# Why does the Beyer–Swinehart update count states, and how do I add a mode that is not harmonic?

## Question

Assuming statistical redistribution of the energy and no recrossing, I want the RRKM rate $k_{\rm uni}(E)=W^\ddagger(E-E_0)/[h\rho(E)]$. For that I need the density of states $\rho$ of the reactant and the sum of states $W^\ddagger$ of the transition state above the threshold $E_0$. My model of a process-gas molecule has harmonic oscillators, several of them degenerate, and one internal rotor.

The Beyer–Swinehart recipe divides the energy into grains, writes the quantum of oscillator $j$ as $r_j$ grains, and runs $T(i)\leftarrow T(i)+T(i-r_j)$ along an array, once per oscillator. The start $(1,0,0,\dots)$ is supposed to give the states per grain, and the start $(1,1,1,\dots)$ the sum of states.

How can one addition per entry account for any number of quanta? What do I do with degenerate modes, and how does the Stein–Rabinovitch extension bring in the rotor? Can this be proved in two independent ways, and what does each proof assume?

## Answer

One addition is enough because the sweep runs upward. When $T(i-r_j)$ is read it has already been updated, so it includes the states in which oscillator $j$ is excited.

### Premises and claim

Let the molecule have $s$ modes, and let $\delta>0$ be the energy grain. There are three premises.

1. **Separability.** A state is a list containing one state of each mode. Every combination is allowed, and the energy is the sum of the mode energies, each measured from the lowest level of its mode.
2. **Grain.** Each mode energy is a whole multiple of $\delta$.
3. **Finiteness.** The number $s$ is finite, and so is the number $d_j(k)$ of states of mode $j$ at energy $k\delta$.

A harmonic oscillator has one state at each of $0,r_j,2r_j,\dots$ grains, with an integer $r_j\ge1$.

For the first $j$ modes, let $N_j(i)$ be the number of states with energy $i\delta$, and $W_j(i)$ the number with energy at most $i\delta$. Counts and array entries are zero for $i<0$. The mean density of states over a grain is $N_s(i)/\delta$.

Take an array $T(0),\dots,T(M)$ and treat the modes one after another. For an oscillator, make the **Beyer–Swinehart** pass

$$T(i)\leftarrow T(i)+T(i-r_j),\qquad i=r_j,\ r_j+1,\ \dots,\ M, \tag{1}$$

in ascending order. For a mode with arbitrary levels, make the **Stein–Rabinovitch** pass

$$T_{\rm new}(i)=\sum_{k=0}^{i}d_j(k)\,T_{\rm old}(i-k),\qquad i=0,\dots,M. \tag{2}$$

The claim is that the start $(1,0,0,\dots)$ ends as $N_s(i)$ and the start $(1,1,1,\dots)$ ends as $W_s(i)$, for every $i\le M$.

### Derivation 1: generating functions

**The product.** Give each mode the formal power series

$$z_j(x)=\sum_{k\ge0}d_j(k)\,x^k .$$

Multiplying out $z_1\cdots z_j$ means choosing one term from each factor. The exponents add as the energies do, and the coefficients multiply as the numbers of independent choices do. Hence

$$G_j(x)\equiv\sum_{i\ge0}N_j(i)\,x^i=\prod_{l=1}^{j}z_l(x),\qquad G_0=1. \tag{3}$$

No exponent is negative, so a term beyond $x^M$ cannot contribute to a lower power. We may therefore work modulo $x^{M+1}$ without changing any coefficient up to $x^M$.

For an oscillator, $z_j=1+x^{r_j}+x^{2r_j}+\cdots$. The product $(1-x^{r_j})z_j$ telescopes to 1, so for a set of oscillators

$$G_s(x)=\prod_{j=1}^{s}\frac{1}{1-x^{r_j}}. \tag{4}$$

**What a sweep does.** Represent the array by $t(x)=\sum_{i=0}^{M}T(i)\,x^i$. In the ascending sweep (1) with shift $r$, each entry is written at most once, and entry $i-r$ has its final value before entry $i$ is written. The arrays before and after the sweep thus obey

$$T_{\rm new}(i)=T_{\rm old}(i)+T_{\rm new}(i-r).$$

This also holds for $i<r$, where the last term is zero. Multiply by $x^i$ and sum over $i$ to get $t_{\rm new}=t_{\rm old}+x^r t_{\rm new}$ modulo $x^{M+1}$. The series $1-x^r$ has constant term 1 and is invertible, so

$$t_{\rm new}=\frac{t_{\rm old}}{1-x^r}\pmod{x^{M+1}}. \tag{5}$$

Each sweep supplies one factor of (4). The start $(1,0,0,\dots)$ is $t=1=G_0$, so $s$ sweeps leave the coefficients $N_s(i)$ in the array.

The direction matters. A descending sweep reads $T(i-r)$ before it is changed, and gives $t_{\rm new}=(1+x^r)\,t_{\rm old}$. That adds a mode with two states, at 0 and $r$ grains, in place of an oscillator.

**The sum of states.** Since $W_j(i)-W_j(i-1)=N_j(i)$, the series $H_j(x)=\sum_i W_j(i)\,x^i$ satisfies $(1-x)H_j=G_j$. Therefore

$$H_j(x)=\frac{1}{1-x}\prod_{l=1}^{j}z_l(x). \tag{6}$$

The mode factors are those of (3), but they now multiply $H_0=1+x+x^2+\cdots$, whose coefficients are $(1,1,1,\dots)$. The same passes applied to this start give $W_s(i)$.

**Arbitrary levels.** Equations (3) and (6) give $G_j=z_jG_{j-1}$ and $H_j=z_jH_{j-1}$, whatever the levels of mode $j$. The coefficient of $x^i$ in $z_j\,t_{\rm old}$ collects the products of $d_j(k)x^k$ with $T_{\rm old}(i-k)x^{i-k}$, which is the convolution (2). The factors commute, so passes of the two kinds can be made in any order.

**Degenerate modes.** A $g$-fold degenerate vibration contributes $g$ equal factors, so it takes $g$ passes of (1). Differentiating $(1-y)^{-1}=\sum_n y^n$ a total of $g-1$ times, dividing by $(g-1)!$ and setting $y=x^r$ gives

$$\frac{1}{(1-x^r)^g}=\sum_{n\ge0}\binom{n+g-1}{g-1}x^{nr}. \tag{7}$$

The repeated passes thus generate the degeneracy of the level with $n$ quanta. A single weighted pass, $T(i)\leftarrow T(i)+g\,T(i-r)$, would supply $1/(1-gx^r)$ instead. At two quanta it would count $g^2$ states, whereas (7) gives $g(g+1)/2$.

### Derivation 2: a bijection and an induction

**The sets.** Let $X_j(i)$ be a set of states of the first $j$ modes, in either of two readings: those with energy *equal to* $i$ grains, or those with energy *at most* $i$ grains. Its size $|X_j(i)|$ is $N_j(i)$ in the first reading and $W_j(i)$ in the second. Each step below holds in both.

With no modes there is one state, the empty list, and its energy is zero. It has energy equal to $i$ for $i=0$ and for no other $i$, and it has energy at most $i$ for every $i\ge0$. So $|X_0(i)|$ is $(1,0,0,\dots)$ in the first reading and $(1,1,1,\dots)$ in the second. These are the two starting arrays.

**Removing a quantum.** Let mode $j$ be an oscillator with quantum number $n_j$. Split $X_j(i)$ into two disjoint classes.

- States with $n_j=0$. Deleting the last entry of the list leaves the energy unchanged and gives a member of $X_{j-1}(i)$. Appending a zero is the inverse map.
- States with $n_j\ge1$. Replacing $n_j$ by $n_j-1$ lowers the energy by $r_j$ grains and gives a member of $X_j(i-r_j)$. Adding one quantum is the inverse map, and it is defined on all of $X_j(i-r_j)$ because the ladder has no top.

Both maps are bijections, so

$$|X_j(i)|=|X_{j-1}(i)|+|X_j(i-r_j)|. \tag{8}$$

The last term carries the index $j$. A state with five quanta in mode $j$ is counted through its partner with four, that one through its partner with three, and so on down to zero.

**One array suffices.** Suppose the array holds $|X_{j-1}|$ when pass $j$ begins. We prove the following statement by induction on $i$: just before step $i$ of (1), the positions below $i$ hold $|X_j|$, and the positions from $i$ upward hold $|X_{j-1}|$.

It is true at the first step, $i=r_j$, because below that energy no quantum of mode $j$ fits and the two counts agree. If it is true before step $i$, that step reads $|X_{j-1}(i)|$ from position $i$ and $|X_j(i-r_j)|$ from the lower position $i-r_j$. By (8) it writes $|X_j(i)|$, which makes the statement true for $i+1$.

After step $M$ the whole array holds $|X_j|$. If $r_j>M$, the pass is empty and the two counts already agree throughout the array. A second induction, on $j$, proves the claim for oscillators.

**Arbitrary levels.** Label the states of mode $j$ by $a$, with energies $k_a$ grains, and sort $X_j(i)$ by the last entry of the list. Deleting that entry maps the class with entry $a$ one to one onto $X_{j-1}(i-k_a)$. Hence

$$|X_j(i)|=\sum_a|X_{j-1}(i-k_a)|. \tag{9}$$

In words: for each state of the new mode, shift the old array by $k_a$ and add it into a second array that starts at zero. Collecting the $d_j(k)$ states with $k_a=k$ turns (9) into (2), so the induction on $j$ covers these modes too.

The right side of (9) needs old values at positions up to $i$. It can therefore also be evaluated in a single array, by running $i$ *downward* from $M$.

**Degenerate modes.** The $g$ components of a degenerate vibration are $g$ separate entries in the list, so (8) applies $g$ times. To count the states with $n$ quanta among them, write a row of $n$ dots and $g-1$ dividers, the dots in each compartment being the quanta of one component. Choosing the positions of the dividers gives $\binom{n+g-1}{g-1}$ states, in agreement with (7).

### What each route assumes

**The generating-function route** uses separability as the factorisation (3). It uses the grain to make the exponents integers, so that coefficients correspond to array positions. Finiteness and non-negative energies make each coefficient a finite sum and justify the truncation. No value is assigned to $x$, so convergence is not required. Equal spacing enters at one point, the summation of the geometric series.

This route does not use the fact that the coefficients are counts, so it allows negative ones. Multiplication by $1-x^r$, which is the descending sweep $T(i)\leftarrow T(i)-T(i-r)$, removes an oscillator from a finished array. Likewise, a ladder that ends at $n_{\max}$ has

$$z(x)=\frac{1-x^{r(n_{\max}+1)}}{1-x^r},$$

so it takes one pass of (1) and one descending subtraction with shift $r(n_{\max}+1)$.

**The bijection route** uses finiteness to give each set a size. It uses separability as a statement about single states: changing the last entry gives another allowed state, and the energy change does not depend on the other entries. For (8), that change must also be the same on every rung of the ladder.

The bijections do not use the grain. For a real quantum $\varepsilon_j>0$ and the sum of states $\mathcal W_j(E)$ at real energy $E$, the same maps give

$$\mathcal W_j(E)=\mathcal W_{j-1}(E)+\mathcal W_j(E-\varepsilon_j),$$

and (9) carries over in the same way. The grain enters when the counts are stored, since $E-\varepsilon_j$ must then fall on an array position.

**Both routes need separability.** Take two oscillators with energy $2n_1+3n_2$ grains and add a coupling of $n_1n_2$ grains. The levels of each mode, with the other unexcited, are unchanged, so (1) and (2) still report one state at 5 grains. The coupled system has none there, because the state $(1,1)$ has moved to 6.

**Both routes count the model on the grain without approximation.** If the levels of a separable model lie off the grain, two runs bracket its sum of states. Rounding every oscillator quantum and every other level upward lowers the energy of no state, and rounding downward raises the energy of none. Therefore

$$W^{\rm up}(i)\le\mathcal W(i\delta)\le W^{\rm down}(i), \tag{10}$$

provided $\delta$ does not exceed the smallest oscillator quantum, so that each $r_j$ remains at least 1.

### Cost

For $r_j\le M$, pass (1) makes $M-r_j+1$ additions. A set of $s$ oscillators thus takes at most $sM$ additions and $M+1$ stored integers, however many states are counted.

In pass (2), each occupied grain $k\le M$ of the new mode costs $M+1-k$ multiply-and-add steps. With $L$ occupied grains the total is at most $L(M+1)$. An oscillator sent through (2) has $L=\lfloor M/r\rfloor+1$ and costs

$$\sum_{n=0}^{L-1}(M+1-nr)=L(M+1)-\tfrac12\,rL(L-1), \tag{11}$$

which grows as $M^2/(2r)$ at large $M$. The recursion (1) reduces this quadratic cost to a linear one.

### A model process-gas molecule

Take a nonlinear eight-atom model of the $\mathrm{Si_2H_6}$ type, with $3\cdot8-6=18$ internal modes: 17 oscillators and one free internal rotor. Overall rotation is left out. The wavenumbers, degeneracies and rotor constant are all assumed, so the results belong to the model. Choose $\delta/hc$ = 200 cm⁻¹ and $M$ = 50, which reaches 1.24 eV.

| Assumed wavenumber (cm⁻¹) | Assumed degeneracy $g$ | Shift $r$ |
|---|---|---|
| 400 | 3 | 2 |
| 600 | 2 | 3 |
| 1000 | 6 | 5 |
| 2200 | 6 | 11 |

From the start $(1,0,0,\dots)$, the first entries develop as follows.

| Passes completed | $i=0$ | 1 | 2 | 3 | 4 | 5 | 6 |
|---|---|---|---|---|---|---|---|
| First oscillator | 1 | 0 | 1 | 0 | 1 | 0 | 1 |
| First group | 1 | 0 | 3 | 0 | 6 | 0 | 10 |
| First two groups | 1 | 0 | 3 | 2 | 6 | 6 | 13 |

The middle row holds the binomial coefficients of (7). The last entry of the bottom row is $\binom52+\binom31$: three quanta in the first group, or two in the second.

The plot below follows the first group, with $g$ = 3 and $r$ = 2, to higher energies: the array entries at $i=nr$ after $g$ passes of (1) lie on the degeneracy (7), drawn as a smooth curve in $n$. A single weighted pass would give $g^n$, which agrees only for $n=0$ and $n=1$. At $i$ = 20 it would count 59049 states where there are 66.

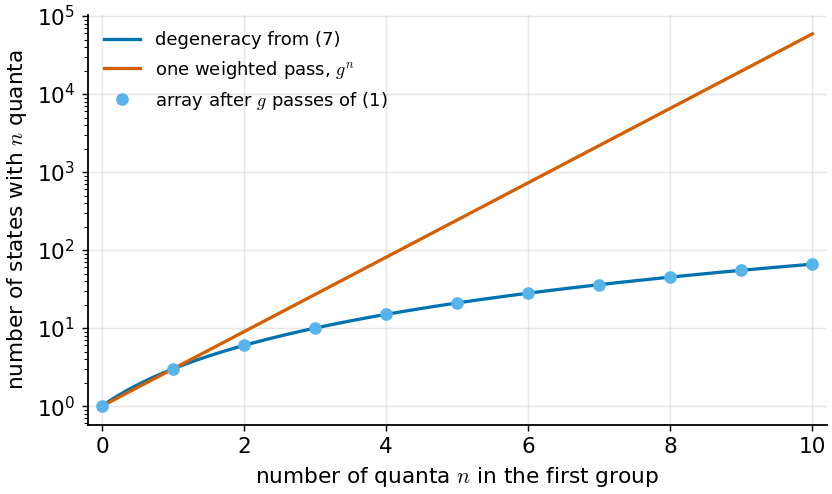

Give the rotor the levels $hcBm^2$, with an assumed $B$ = 2.5 cm⁻¹. Count every integer $m$ once, with no symmetry restriction, and round each level upward. With $q=\delta/(hcB)$ = 80, there are $2\lfloor\sqrt{qk}\rfloor+1$ rotor states at or below grain $k$. The weights for (2) are then $d(0)=1$ and

$$d(k)=2\left(\lfloor\sqrt{qk}\rfloor-\lfloor\sqrt{q(k-1)}\rfloor\right),\qquad k\ge1.$$

For integers $n$ and $i$, the conditions $n+\lceil y\rceil\le i$ and $n+y\le i$ are equivalent. The oscillators lie on the grain, so rounding this one mode upward leaves the sum of states at $E=i\delta$ unchanged. The count $N(i)$ then refers to the interval $(i-1)\delta<E\le i\delta$.

| $E/hc$ (cm⁻¹) | $W$, oscillators | $W$, with rotor | Mean density with rotor (states per cm⁻¹) |
|---|---|---|---|
| 2000 | 259 | 4455 | 8.42 |
| 4000 | 9299 | 210237 | 296 |
| 6000 | 147448 | 3.88 × 10⁶ | 4510 |
| 8000 | 1.46 × 10⁶ | 4.29 × 10⁷ | 4.28 × 10⁴ |
| 10000 | 1.05 × 10⁷ | 3.37 × 10⁸ | 2.97 × 10⁵ |

A direct sum over quantum numbers with the unrounded rotor gives 4455 states at the first of these energies, equal to the tabulated value. The whole oscillator array takes 759 additions by (1), against 5532 steps by (11).

To apply the bracket (10), move the third group off the grain to an assumed 900 cm⁻¹, which is $y$ = 4.5 grains, and leave out the rotor. Let $W_{\rm rest}$ be the sum of states of the other three groups. Equation (9) at real energies gives the unrounded count

$$\mathcal W(M\delta)=\sum_{n=0}^{\lfloor M/y\rfloor}\binom{n+5}{5}\,W_{\rm rest}\big(\lfloor M-ny\rfloor\big).$$

Its value is 1.49 × 10⁷, which lies between 1.05 × 10⁷ from rounding the quantum up and 2.46 × 10⁷ from rounding it down.